Dear colleague,

I will derive the cell-theory pressure of a hard-sphere crystal, find its limit at close packing, and evaluate it for a triangular crystal of disks. The derivation rests on one approximation, which I mark where it enters. For disks I then replace that approximation in two different ways, to see what becomes of the divergence at close packing.

Take N identical classical spheres of diameter σ and mass m in D dimensions, at temperature T in a periodic box of volume V. The potential energy is zero if every pair of centres is at least σ apart, and infinite otherwise. In two dimensions the spheres are disks, volume means area, and the pressure P is a force per length. I write k for Boltzmann's constant, ρ = N/V for the number density, v = V/N for the volume per sphere, and Z = PV/(NkT) for the compressibility factor.

For the crystal I assume a Bravais lattice with one sphere per site, no vacancies, and a nearest-neighbour distance a > σ. Compression changes a and leaves the shapes of the lattice and the box unchanged. Then

v = γ a^D,   (1)

where γ is a pure number fixed by the lattice. The primitive cell of the triangular lattice is a rhombus of side a and angle π/3, so there γ = √3/2. Neighbours touch when a = σ, which defines the close-packed density of the lattice, ρ_cp = 1/(γσ^D). I will use the reduced density x and the gap δ between neighbours on their sites:

x = ρ/ρ_cp = (σ/a)^D,   δ = a − σ.   (2)

In the canonical partition function each momentum component integrates to a factor 1/Λ, where Λ = h/√(2πmkT) is the thermal wavelength and h is Planck's constant. The Boltzmann factor of the positions, Θ, is 1 if no two spheres overlap and 0 otherwise. Hence

Q = [1/(N! Λ^(DN))] ∫ Θ dr₁ … dr_N,   F = −kT ln Q,   P = −∂F/∂V,   (3)

with F the Helmholtz free energy and the derivative taken at fixed N and T.

The factor Θ couples the spheres. To uncouple them, I look for a cell around each site so small that spheres in different cells cannot overlap, wherever in their cells their centres lie. Start from the Wigner–Seitz cell, the set of points at least as close to a given site as to any other. These cells fill space, so each has volume v. Let R be any nonzero lattice vector and n = R/|R| its direction. A displacement u from the site lies in the Wigner–Seitz cell if u·n ≤ |R|/2 for every R. Since −R is a lattice vector too, the cell shrunk about its site by a linear factor s < 1 is described by

|u·n| ≤ s|R|/2 for every R,   (4)

and its volume is s^D v.

Now take two spheres whose sites are separated by R, with displacements u and u′ obeying (4). A vector is at least as long as its projection on n, so the distance between the centres satisfies

|R + u′ − u| ≥ |R| + (u′ − u)·n ≥ (1 − s)|R| ≥ (1 − s)a.   (5)

Overlap is therefore excluded if (1 − s)a ≥ σ. This condition cannot be relaxed: the midpoint of a nearest-neighbour bond belongs to the Wigner–Seitz cells of both its ends, so u = sR/2 and u′ = −sR/2 are allowed for that bond and give the distance (1 − s)a. The largest admissible factor is thus s = 1 − σ/a, and the free volume open to each centre is

v_f = (1 − σ/a)^D v = γ(a − σ)^D.   (6)

For the triangular lattice this cell is a regular hexagon whose sides lie at distance δ/2 from the site, with area (√3/2)δ².

Restrict the integral in (3) to configurations with one centre in each shrunken cell. There are N! ways of assigning the labelled spheres to the cells, and they give disjoint regions of configuration space. In each region Θ = 1, and the integral is v_f^N. The N! cancels, and because the omitted configurations contribute a non-negative amount, Q ≥ (v_f/Λ^D)^N. In terms of the free energy,

F ≤ F_cell = −NkT ln[γ(a − σ)^D/Λ^D].   (7)

Here the approximation enters: I take F_cell as the free energy of the crystal. This is the cell premise. An inequality between functions does not carry over to their derivatives, so the pressure that follows is the pressure of this model, and (7) does not make it a bound.

By (1), V is proportional to a^D at fixed N, so da/dV = a/(DV). Neither γ nor Λ depends on V, and the chain rule gives

P = −(∂F_cell/∂a)(da/dV) = [NkT D/(a − σ)] · [a/(DV)] = (NkT/V) · a/(a − σ).

The D from the exponent of the free volume has cancelled the D from the relation between volume and spacing. With σ/a = x^(1/D) from (2), the equation of state is

Z = PV/(NkT) = a/(a − σ) = 1/[1 − (ρ/ρ_cp)^(1/D)].   (8)

It holds for classical hard spheres on a defect-free Bravais lattice of fixed shape, with 0 < ρ < ρ_cp, under the cell premise. Multiplying v_f by a constant would add to F a term independent of V, so any free volume proportional to (a − σ)^D gives the same pressure.

To reach the close-packing limit, put y = x^(1/D) = σ/a. The geometric sum 1 − y^D = (1 − y)(1 + y + … + y^(D−1)) turns (8) into

Z = (1 + y + … + y^(D−1))/(1 − x).   (9)

As x → 1 each of the D terms in the numerator tends to 1, so (1 − x)Z → D, that is,

Z ≈ D/(1 − ρ/ρ_cp) as ρ → ρ_cp.   (10)

This is the leading Salsburg–Wood asymptote. Its coefficient is the number of dimensions, and the lattice enters through ρ_cp. You can also read from (9) how far (8) lies from the asymptote:

D/(1 − x) − Z = Σ (1 − y^j)/(1 − y^D),   summed over j = 0, …, D − 1.   (11)

The term j = 0 vanishes, and each of the others lies between 0 and 1, so the asymptote exceeds the cell value by at most D − 1. By l'Hôpital's rule the term j tends to j/D as y → 1, and these limits add up to (D − 1)/2. Thus

Z = D/(1 − x) − (D − 1)/2 + O(1 − x).   (12)

For disks, (9) reads Z = (1 + √x)/(1 − x), and the difference (11) is 1/(1 + √x).

Two consequences of (8) bear on your measurements. First, x dZ/dx = y/[D(1 − y)²] = Z(Z − 1)/D, so with P = ρkTZ the isothermal bulk modulus is

B = ρ ∂P/∂ρ = P[1 + (Z − 1)/D].   (13)

Second, at fixed density and temperature a is fixed, and differentiating (8) with respect to the diameter gives

∂ ln P/∂ ln σ = σ/(a − σ) = Z − 1.   (14)

To first order, a relative error in your value of σ is multiplied by Z − 1 in the predicted pressure.

From here on I take disks on the triangular lattice. My first replacement for the cell premise changes the shape of the cell. Hold all disks but one on their sites, let A be the area of the cage in which the remaining centre can move, and use A in place of v_f in the free energy. I assume σ < a < 2σ, so that the moving disk cannot pass between two adjacent neighbours.

Put the origin O at the site of the moving disk, and measure the polar angle θ from the direction of a neighbour at the point M. By the symmetry of the hexagon, the cage consists of twelve congruent pieces, one of them in the wedge 0 ≤ θ ≤ π/6. In this wedge M is the closest of the six neighbours, and the wall is the circle of radius σ about M. The law of cosines, σ² = r² + a² − 2ar cos θ, has the nearer root

r(θ) = a cos θ − √(σ² − a² sin²θ).

This distance grows with θ up to the corner C of the cage at θ = π/6, where it is

r_c = (√3/2)a − w,   w = √(σ² − a²/4).   (15)

Disks beyond the first six do not cut into the cage. Their sites are at least √3 a from O, hence at least √3 a − r_c = (√3/2)a + w from any point of the cage, and the square of this length exceeds 3a²/4 + w² > σ².

One piece of the cage is the triangle OMC, of area a r_c/4, minus the circular sector about M, of area σ²ψ/2, where ψ is the angle at M. By the sine rule the angle at C, which is obtuse for the nearer root, is π − arcsin(a/(2σ)). The angle at O is π/6, so ψ = arcsin(a/(2σ)) − π/6. The twelve pieces give

A = 3a r_c − 6σ²[arcsin(a/(2σ)) − π/6].   (16)

Using dw/da = −a/(4w) and dψ/da = 1/(2w), I find

dA/da = 3√3 a − 3w + 3a²/(4w) − 3σ²/w = 3√3 a − 6w = 6r_c.

The same chain rule that led to (8) now gives

Z_cage = (a/2) d ln A/da = 3a r_c/A.   (17)

Near close packing put t = δ/σ. Expanding (15) gives r_c = (2/√3)σt[1 + t/6 + O(t²)]. Integrating dA/da = 6r_c from A = 0 at a = σ then gives A = 2√3 δ²[1 + t/9 + O(t²)]. To leading order the cage has 4 times the area of the shrunken hexagon, and this constant factor drops out of the pressure. With a = σ(1 + t), equation (17) becomes

Z_cage = [(1 + t)/2] · [2/t + 1/9 + O(t)] = a/δ + 1/18 + O(t).   (18)

The cage therefore has the same divergence as (8), and its constant term is larger by 1/18.

My second replacement lets all the disks move together, each keeping its six neighbours. For a bond of direction n, let Δu be the displacement of the disk at its head minus that of the disk at its tail. Squaring the condition |an + Δu| ≥ σ and inserting σ = a − δ gives

n·Δu ≥ −δ + (δ² − |Δu|²)/(2a).

Measure the displacements relative to disk 1 and in units of the gap, u = δξ with ξ₁ = 0. The condition becomes n·Δξ ≥ −1 + (δ/(2a))(1 − |Δξ|²). As δ → 0 at fixed N and ξ the last term vanishes, and I adopt what remains as the model:

n·Δξ ≥ −1 for every nearest-neighbour bond.   (19)

These inequalities define a convex polytope in 2(N − 1) dimensions that does not depend on a. It contains a neighbourhood of ξ = 0, so its volume is positive. If it were unbounded it would contain a ray from the origin, and there would be a nonzero ξ with n·Δξ ≥ 0 on every bond. But along a lattice row, which closes on itself in the periodic box, the quantities n·Δξ add up to zero, so each would have to vanish. Every triangle of the lattice would then move rigidly, and triangles sharing an edge would share the same rigid motion. Periodicity excludes a rotation of the whole, and ξ₁ = 0 excludes a translation, leaving ξ = 0. The volume of the polytope is therefore finite.

In the integral (3), disk 1 now contributes a factor V, and each of the 2(N − 1) relative coordinates contributes a factor δ. The volume of the polytope and the number of assignments of disks to sites do not depend on V. So Q is proportional to Vδ^(2(N−1)), and since V is proportional to a², the compressibility factor of this linearised model is

Z_lin = 1/N + (1 − 1/N) a/δ.   (20)

For N → ∞ this is (8) again. The divergence 2/(1 − x) thus survives when the disks move collectively: it follows from the range of each coordinate being proportional to the gap.

For the numerical illustration, take a model triangular crystal of disks with an assumed diameter σ = 100 nm, at T = 300 K and area fraction φ = πρσ²/4 = 0.85. Close packing corresponds to φ_cp = π/(2√3) = 0.9069, so x = φ/φ_cp = 0.9373. The number density is 1.08 × 10¹⁰ cm⁻², the spacing from (1) is a = 103.3 nm, and the gap is δ = 3.29 nm. The shrunken hexagon (6) has an area of 9.39 nm², and the cage (16) has an area of 37.7 nm². The three compressibility factors are

cell theory, equation (8): Z = 31.37,
cage of fixed neighbours, equation (17): Z_cage = 31.43,
asymptote, equation (10): 2/(1 − x) = 31.88.

Although the cage is 4.01 times as large as the hexagon, it raises the pressure by just 0.19 %. The asymptote lies above the cell value by 1/(1 + √x) = 0.508, or 1.6 %. The cell-theory pressure is P = ρkTZ = 1.41 × 10⁻⁵ N/m, and the bulk modulus (13) is B = 2.28 × 10⁻⁴ N/m. The sensitivity (14) is Z − 1 = 30.4: if your disks were larger by 0.1 % at the same number density, (8) would give a pressure higher by 3.1 %.

The three compressibility factors, plotted on a logarithmic scale against the area fraction, merge as they rise towards close packing at φ_cp = 0.9069, because they share the divergence 2/(1 − x) while their differences stay finite. They separate at lower density, where the cage remains closer to the cell value than the asymptote does. None of the curves depends on σ or T, and the vertical line marks the crystal of my illustration, φ = 0.85.

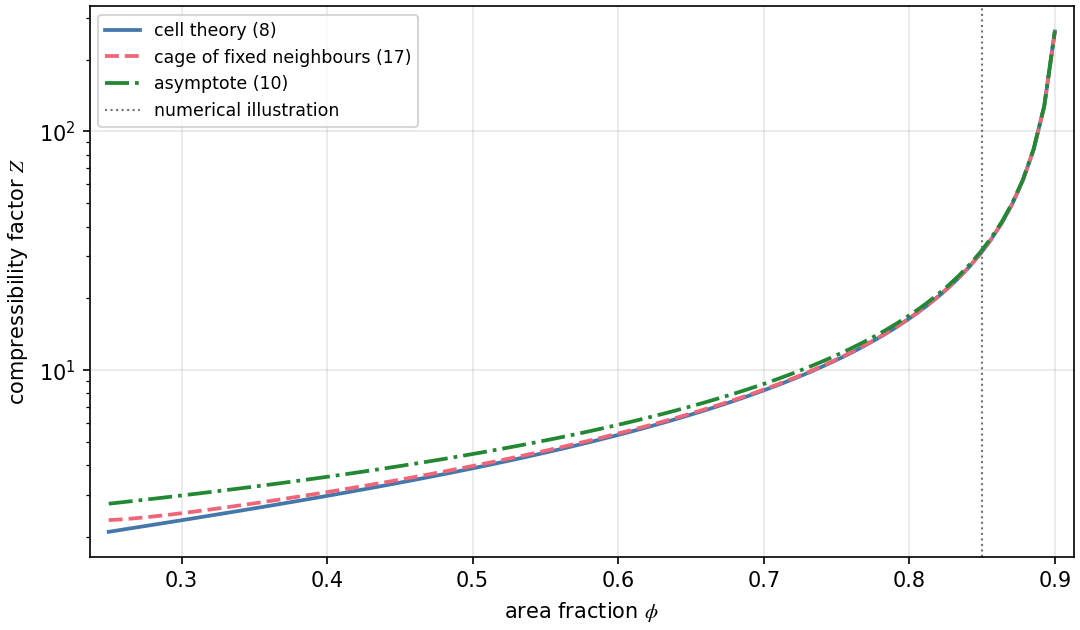

